# Isothermal solidification of a liquid layer into a solid solution

## Premises

**Lecturer:** In a transient liquid phase bond, a liquid layer lies between two identical parent solids, and the stack is held at constant temperature and pressure. There are two components, the parent element and a solute, and $C$ denotes the atom fraction of solute. We want the time at which the liquid disappears, under five premises.

1. One solid phase, the solid solution of the solute in the parent, borders the liquid. The two interfaces stay planar, and no solid nucleates inside the liquid.
2. Each interface is in local equilibrium, with the fraction $C_s$ on the solid side and $C_L$ on the liquid side.
3. Each parent fills a half-space and starts at the uniform fraction $C_0$, with $0\le C_0<C_s<C_L$.
4. The number of atoms per volume, $n$, is the same in both phases and at all compositions, and neither phase flows.
5. The solute flux in the solid is $-nD\,\partial C/\partial x$, where $x$ is normal to the layer and the interdiffusion coefficient $D$ is constant.

We count amounts of solute per unit area and divide them by $n$, so that an amount is an atom fraction times a length.

**Student:** If the temperature is constant, nothing cools. What makes the liquid freeze?

**Lecturer:** Because $C_s>C_0$, the solid at the interface is richer in solute than the solid far from it. Solute therefore diffuses into the parents, and the liquid has to supply it. Problem 2 turns that loss into a motion of the interface.

## Problem 1. The starting width

**Lecturer:** A molten foil of thickness $h$ and solute fraction $C_F>C_L$ dissolves parent material until it is uniform at $C_L$. As a sixth premise, take this stage to be instantaneous, so that it ends at $t=0$ with no solute yet diffused into the solids. Find the full liquid width $w$ at $t=0$.

### Solution

**Student:** The foil is what melted, so I would put $w=h$.

**Lecturer:** That liquid would have the fraction $C_F$, whereas equilibrium with the solid requires $C_L$. It dilutes itself by dissolving a total thickness $w-h$ of the two parents, which brings in the solute $C_0(w-h)$. Conservation of solute reads $C_Fh+C_0(w-h)=C_Lw$, and so

$$w=h\,\frac{C_F-C_0}{C_L-C_0}. \tag{1}$$

Since $C_F>C_L$, the liquid is wider than the foil. Each parent has lost the thickness $(w-h)/2$ when solidification begins.

## Problem 2. The balance at the moving interface

**Lecturer:** By mirror symmetry it suffices to treat the right half of the stack. Put $x=0$ at the position of the right interface at $t=0$, with $x$ increasing into the solid, so that the midplane is at $x=-w/2$. Write the later position of the interface as $x=-s(t)$; positive $s$ then means that solid has grown. Find the equations for $C(x,t)$ in the solid and for $s(t)$.

### Solution

**Student:** I object before we start. A liquid that loses solute should become more dilute, and you are assuming that it becomes thinner.

**Lecturer:** The liquid starts uniform at $C_L$, and premise 2 holds both of its boundaries at $C_L$. The constant $C_L$ solves the diffusion equation in the liquid with these conditions, whatever the liquid's diffusivity. With its composition fixed, the liquid gives up solute by giving up width.

In the solid, premise 5 and local conservation of solute give

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}\quad(x>-s),\qquad C(-s,t)=C_s,\qquad C(\infty,t)=C_0, \tag{2}$$

with $C(x,0)=C_0$ for $x>0$ and $s(0)=0$.

**Student:** The boundary moves. Where is the drift term in (2)?

**Lecturer:** The coordinate $x$ is attached to the solid, which is at rest by premise 4. The interface advances by adding atoms to that solid, so its motion enters through the place where the boundary condition is imposed.

To find that motion, count the solute in excess of $C_0$ in the right half. The liquid's share and the solid's share must add up to the initial amount:

$$(C_L-C_0)\left(\frac w2-s\right)+\int_{-s}^{\infty}(C-C_0)\,dx=(C_L-C_0)\frac w2. \tag{3}$$

Differentiate with respect to time, writing $\dot s=ds/dt$. The first term gives $-(C_L-C_0)\dot s$. By the Leibniz rule, the moving lower limit of the integral gives $+(C_s-C_0)\dot s$. By (2), the time derivative of the integrand integrates to $-D\,\partial C/\partial x$ at the interface, because the gradient vanishes at infinity. The three terms sum to zero, so

$$(C_L-C_s)\,\dot s=-D\left.\frac{\partial C}{\partial x}\right|_{x=-s}. \tag{4}$$

**Student:** A freezing slice held the fraction $C_L$. Why does the left side contain a difference?

**Lecturer:** After freezing, a slice of thickness $ds$ still holds $C_s\,ds$. Diffusion has to remove the remainder, $(C_L-C_s)\,ds$. Where the concentration falls into the solid, the right side of (4) is positive, so $\dot s>0$ and the liquid shrinks.

## Problem 3. The similarity profile

**Lecturer:** Find a solution of (2) that depends on position and time through the single variable $\eta=x/(2\sqrt{Dt})$, and find the motion of the interface that it requires. Use the conventions

$$\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-y^2}dy,\qquad \operatorname{erfc}z=1-\operatorname{erf}z.$$

### Solution

**Student:** The stack has a length of its own, $w$. How can the profile ignore it?

**Lecturer:** Neither (2) nor (4) contains $w$. The two solids communicate through a liquid of fixed composition, so neither is affected by the other until the interfaces meet. Both equations are unchanged when $x$ and $s$ are multiplied by a positive factor and $t$ by its square, and $\eta$ is unchanged as well.

Put $C=g(\eta)$, with primes denoting derivatives with respect to $\eta$. Then $\partial C/\partial t=-\eta g'/(2t)$ and $D\,\partial^2C/\partial x^2=g''/(4t)$, so the diffusion equation becomes

$$g''+2\eta g'=0.$$

One integration gives $g'\propto e^{-\eta^2}$. A second, with $g(\infty)=C_0$, gives $g=C_0+A\operatorname{erfc}\eta$ with a constant $A$. At fixed $x>0$ the limit $t\to0$ sends $\eta$ to infinity, so the initial condition is met too.

**Student:** And now you will guess that $s$ grows as $\sqrt t$.

**Lecturer:** It follows from the profile. Since $C_s\ne C_0$, the constant $A$ is not zero, and $g$ is strictly monotonic. It therefore takes the value $C_s$ at a single value of $\eta$, which we name $-K$, and the interface has to stay at that value. With $\operatorname{erfc}(-K)=1+\operatorname{erf}K$, the interface condition fixes $A$:

$$s=2\sqrt{Dt}\,K,\qquad C=C_0+A\operatorname{erfc}\frac{x}{2\sqrt{Dt}},\qquad A=\frac{C_s-C_0}{1+\operatorname{erf}K}. \tag{5}$$

**Student:** I expected $1-\operatorname{erf}K$ in the denominator.

**Lecturer:** That would belong to an interface at $\eta=+K$, which for positive $K$ retreats into the solid. Ours lies at $x=-s$, and the error function is odd, which produces the plus sign.

## Problem 4. The growth constant

**Lecturer:** Determine $K$ from (4). Show that there is one real solution and that it is positive, and check the result against the total balance (3).

### Solution

**Lecturer:** The derivative of $\operatorname{erfc}\eta$ is $-2e^{-\eta^2}/\sqrt\pi$. At $\eta=-K$, the solution (5) therefore gives

$$-D\left.\frac{\partial C}{\partial x}\right|_{x=-s}=A\,e^{-K^2}\sqrt{\frac{D}{\pi t}},\qquad \dot s=K\sqrt{\frac Dt}. \tag{6}$$

Both sides of (4) carry the factor $\sqrt{D/t}$, which cancels and leaves $Ae^{-K^2}/\sqrt\pi=K(C_L-C_s)$. Inserting $A$ from (5) gives

$$\sqrt\pi\,K\,e^{K^2}\,(1+\operatorname{erf}K)=\Omega,\qquad \Omega\equiv\frac{C_s-C_0}{C_L-C_s}. \tag{7}$$

Thus $K$ depends on the three compositions through $\Omega$, and it is independent of $D$ and $w$.

**Student:** A transcendental equation could have several roots, or none.

**Lecturer:** Premise 3 makes $\Omega$ positive. For $K\le0$ the left side of (7) is zero or negative, because $1+\operatorname{erf}K>0$, so no root lies there. For $K>0$ it is a product of positive, continuous, increasing factors, and it rises from zero without bound. It passes through each positive $\Omega$ once, and the root increases with $\Omega$.

**Student:** By (6), the speed and the flux both diverge at $t=0$. Solute could be lost in that singularity without the differential balance (4) noticing.

**Lecturer:** A divergence as $t^{-1/2}$ is integrable, and we can count the solute directly. Define

$$\operatorname{ierfc}z\equiv\int_z^\infty\operatorname{erfc}y\,dy=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z, \tag{8}$$

where the second form follows from integration by parts. The excess solute in the solid is then

$$\int_{-s}^\infty(C-C_0)\,dx=2\sqrt{Dt}\,A\operatorname{ierfc}(-K)=2\sqrt{Dt}\left[\frac{Ae^{-K^2}}{\sqrt\pi}+KA(1+\operatorname{erf}K)\right].$$

The first term in the bracket is $K(C_L-C_s)$, as we found below (6). The second is $K(C_s-C_0)$, by (5). The solid therefore holds $2\sqrt{Dt}\,K(C_L-C_0)=(C_L-C_0)\,s$, which is the amount that (3) demands at each time.

## Problem 5. The closing time

**Lecturer:** Find the width of the liquid as a function of time, and the time $t_f$ at which it vanishes.

### Solution

**Student:** I set $s=w$ and obtain $w^2/(4DK^2)$.

**Lecturer:** That lets one interface cross the whole layer. There are two interfaces, and each travels $w/2$ to the midplane. The remaining width is

$$w-2s=w-4\sqrt{Dt}\,K,$$

and it vanishes at

$$\boxed{\,t_f=\frac{w^2}{16K^2D}\,} \tag{9}$$

with $K$ from (7). For a parent that starts free of solute, the right side of (7) is $\Omega=C_s/(C_L-C_s)$. The result holds under the six premises, and the profile (5) applies for $0<t\le t_f$.

**Student:** Then half of the liquid is still there at half of that time?

**Lecturer:** By (9), the remaining width is $w\,(1-\sqrt{t/t_f})$. Half of the liquid is gone at $t_f/4$, and the second half takes three times as long as the first. Doubling $w$ multiplies $t_f$ by four.

## Problem 6. Comparison with a fixed interface

**Student:** I would like to avoid (7) altogether. I hold the interface at $x=0$, compute how much solute the solid absorbs, and stop the clock when it has absorbed enough.

**Lecturer:** Carry that out, and determine on which side of $t_f$ the estimate falls.

### Solution

**Student:** With the boundary fixed, the profile is $C_0+(C_s-C_0)\operatorname{erfc}\eta$. Equation (8) gives $\operatorname{ierfc}0=1/\sqrt\pi$, so each parent absorbs $2(C_s-C_0)\sqrt{Dt/\pi}$. To freeze, each half of the liquid must shed $(C_L-C_s)w/2$. Equating the two amounts gives

$$t_a=\frac{\pi w^2}{16\,\Omega^2D}.$$

**Lecturer:** You could also require the solid to absorb the whole excess $(C_L-C_0)w/2$, as it does in (3) at closure. Since $(C_L-C_0)/(C_L-C_s)=1+\Omega$, that choice gives

$$t_b=(1+\Omega)^2\,t_a.$$

To compare both with (9), abbreviate $G=e^{K^2}(1+\operatorname{erf}K)$, so that (7) reads $\Omega=\sqrt\pi KG$. Substitution gives

$$\frac{t_f}{t_a}=G^2,\qquad \frac{t_b}{t_f}=\left(\sqrt\pi K+\frac1G\right)^2.$$

For $K>0$ we have $G>1$, so your estimate $t_a$ is too short.

**Student:** The second ratio contains one term that grows with $K$ and one that falls. I do not see that it stays above one.

**Lecturer:** If $\sqrt\pi K\ge1$, the first term settles it. If $K<1/\sqrt\pi$, use $\operatorname{erf}K\le(2/\sqrt\pi)K$, which follows from $e^{-y^2}\le1$ in the definition. Then

$$e^{-K^2}\ge1-K^2,\qquad \frac1{1+\operatorname{erf}K}\ge1-\operatorname{erf}K\ge1-\frac{2}{\sqrt\pi}K.$$

Both lower bounds are positive in this range, so we may multiply them. Dropping the positive cubic term leaves $1/G\ge1-K^2-(2/\sqrt\pi)K$, and hence

$$\sqrt\pi K+\frac1G\ge1+K\left(\frac{\pi-2}{\sqrt\pi}-K\right)>1,$$

where the last step uses $\pi-2>1$ and $K<1/\sqrt\pi$. For every positive $\Omega$ we have therefore proved

$$t_a<t_f<(1+\Omega)^2\,t_a. \tag{10}$$

**Student:** So my estimate does become right when $\Omega$ is small.

**Lecturer:** Yes: by (10), $t_f/t_a\to1$ as $\Omega\to0$, which means $K\to\Omega/\sqrt\pi$ to leading order. In that limit the closing time grows as $1/\Omega^2$. At fixed $w$, it diverges as the initial content $C_0$ of the parent approaches $C_s$.

The curves of $t_a$, $t_f$ and $t_b$ draw together at small $\Omega$; they are plotted in units of $w^2/D$, in which they depend on $\Omega$ alone. As $\Omega$ grows they fan out with $t_f$ always in the middle, because $t_a$ keeps falling as $1/\Omega^2$ while $t_b$ levels off toward $\pi w^2/(16D)$. At $\Omega$ = 1.50, the value for the model of Problem 8, the closing time is already 3.37 times your estimate.

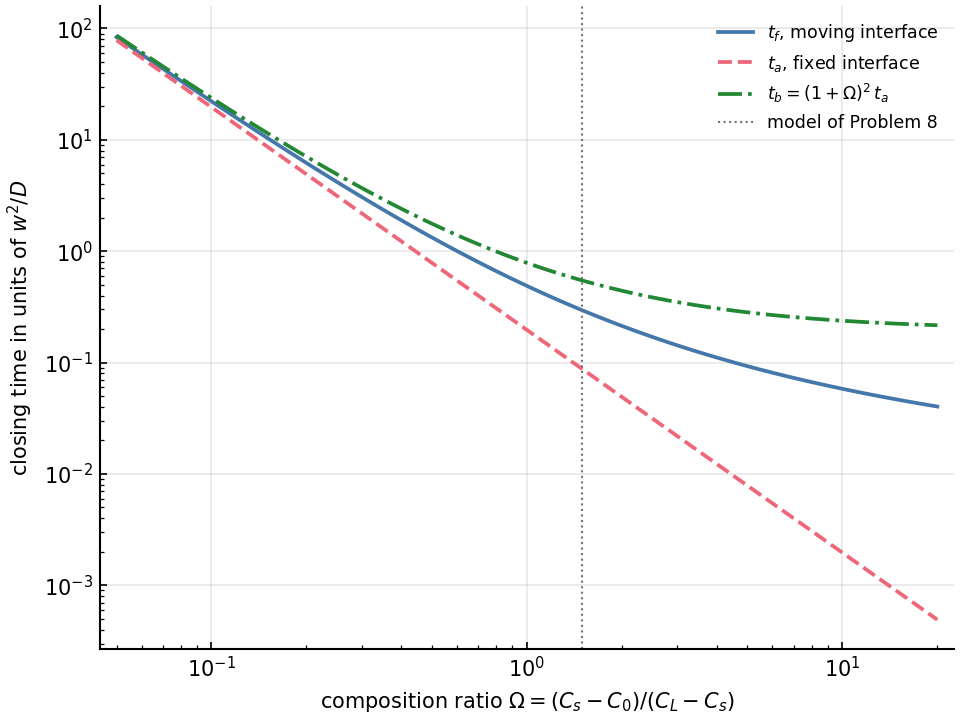

## Problem 7. Where the solute has gone

**Lecturer:** At $t=t_f$, find the composition at the midplane and at $x=0$. Find also the fraction $\phi(\ell)$ of the excess solute that lies beyond a depth $x=\ell\ge0$.

### Solution

**Student:** The liquid is gone, so I would expect the joint to have the composition of the parent.

**Lecturer:** The last solid forms at the midplane with the interface composition $C_s$, and the profile falls from there toward $C_0$. At $x=0$ we have $\eta=0$, so (5) gives $C=C_0+A$, a value that stays constant throughout solidification.

The excess solute beyond $\ell$ is $2\sqrt{Dt_f}\,A\operatorname{ierfc}\big(\ell/(2\sqrt{Dt_f})\big)$. The total in this half of the stack is $2\sqrt{Dt_f}\,K(C_L-C_0)$, by Problem 4. Divide the first by the second, and use $A=\sqrt\pi Ke^{K^2}(C_L-C_s)$ together with $2\sqrt{Dt_f}=(w/2)/K$:

$$\phi(\ell)=\frac{\sqrt\pi\,e^{K^2}}{1+\Omega}\,\operatorname{ierfc}\frac{K\ell}{w/2},\qquad \phi(0)=\frac{e^{K^2}}{1+\Omega}. \tag{11}$$

**Student:** The diffusion coefficient has dropped out. Faster diffusion ought to carry the solute deeper.

**Lecturer:** It does so in a given time, but it also ends the process sooner. By (9), the product $Dt_f$ is independent of $D$. The profile at closure is thus fixed by $w$ and the compositions, and its depth scale is $(w/2)/K$.

## Problem 8. Indium between thick silver layers

**Lecturer:** Take a model of an indium foil between thick silver layers held at 750 °C. The model obeys the six premises: the foil is assumed molten, and the silver-based solid solution is assumed to be the single solid that borders the liquid. Indium is the solute, with $C_F$ = 1 in the foil and $C_0$ = 0 in the silver. The foil thickness, counted at the common atom density $n$, is $h$ = 5 µm.

The assumed parameters are $C_s$ = 0.15, $C_L$ = 0.25 and $D$ = 10⁻¹³ m²/s, so the results belong to this model and are not measured properties of silver–indium joints. Find the closing time, compare it with the estimates of Problem 6, and locate the indium at closure. Then find the thickest foil that solidifies within a hold of 600 s.

### Solution

**Student:** The liquid was meant to be rich in indium, yet your $C_L$ is below one half. And the temperature appears in none of our formulas.

**Lecturer:** The liquid starts as pure indium and reaches $C_L$ by dissolving silver. It then remains richer in indium than the solid, $C_L>C_s$, which is the condition we used. The temperature enters through $C_s$, $C_L$ and $D$, whose assumed values refer to this hold.

Equation (1) gives $w$ = 20 µm, so 7.50 µm of each silver layer dissolves. The composition ratio is $\Omega$ = 1.50, and the root of (7) is $K$ = 0.461. Equation (9) then gives the closing time

**$t_f$ = 1180 s.**

**Student:** My fixed interface gives $t_a$ = 349 s, and your variant gives $t_b$ = 2180 s.

**Lecturer:** They bracket $t_f$, as (10) requires. The closing time is 3.37 times the first estimate, and the second estimate is 1.85 times the closing time. Putting the foil thickness in place of $w$ in (9) would have shortened the result by the factor $(w/h)^2$ = 16.

At closure the indium fraction is 0.15 at the midplane and 0.101 at $x=0$, and the depth scale $(w/2)/K$ is 21.7 µm. By (11), a share of 0.495 of the indium lies in silver that did not dissolve, and the rest lies in the resolidified layer. The share beyond a depth of 50 µm is 1.8 × 10⁻⁴.

**Student:** A hold of 600 s is shorter than $t_f$, so this foil does not finish.

**Lecturer:** At the end of that hold, a liquid layer of width $w-4\sqrt{Dt}\,K$ = 5.72 µm remains. To choose the foil, insert (1) into (9):

$$t_f=\frac{h^2}{16K^2D}\left(\frac{C_F-C_0}{C_L-C_0}\right)^2. \tag{12}$$

Since $K$ does not depend on $h$, the same root serves for every foil thickness:

| Foil thickness $h$ (µm) | Liquid width $w$ (µm) | Closing time $t_f$ (s) |
|---|---|---|
| 2 | 8 | 188 |
| 5 | 20 | 1180 |
| 10 | 40 | 4710 |

For a hold of duration $t_h$, the requirement $t_f\le t_h$ in (12) becomes

$$h\le4\sqrt{Dt_h}\,K\,\frac{C_L-C_0}{C_F-C_0}.$$

With $t_h$ = 600 s, the model joint solidifies completely for indium foils up to 3.57 µm thick.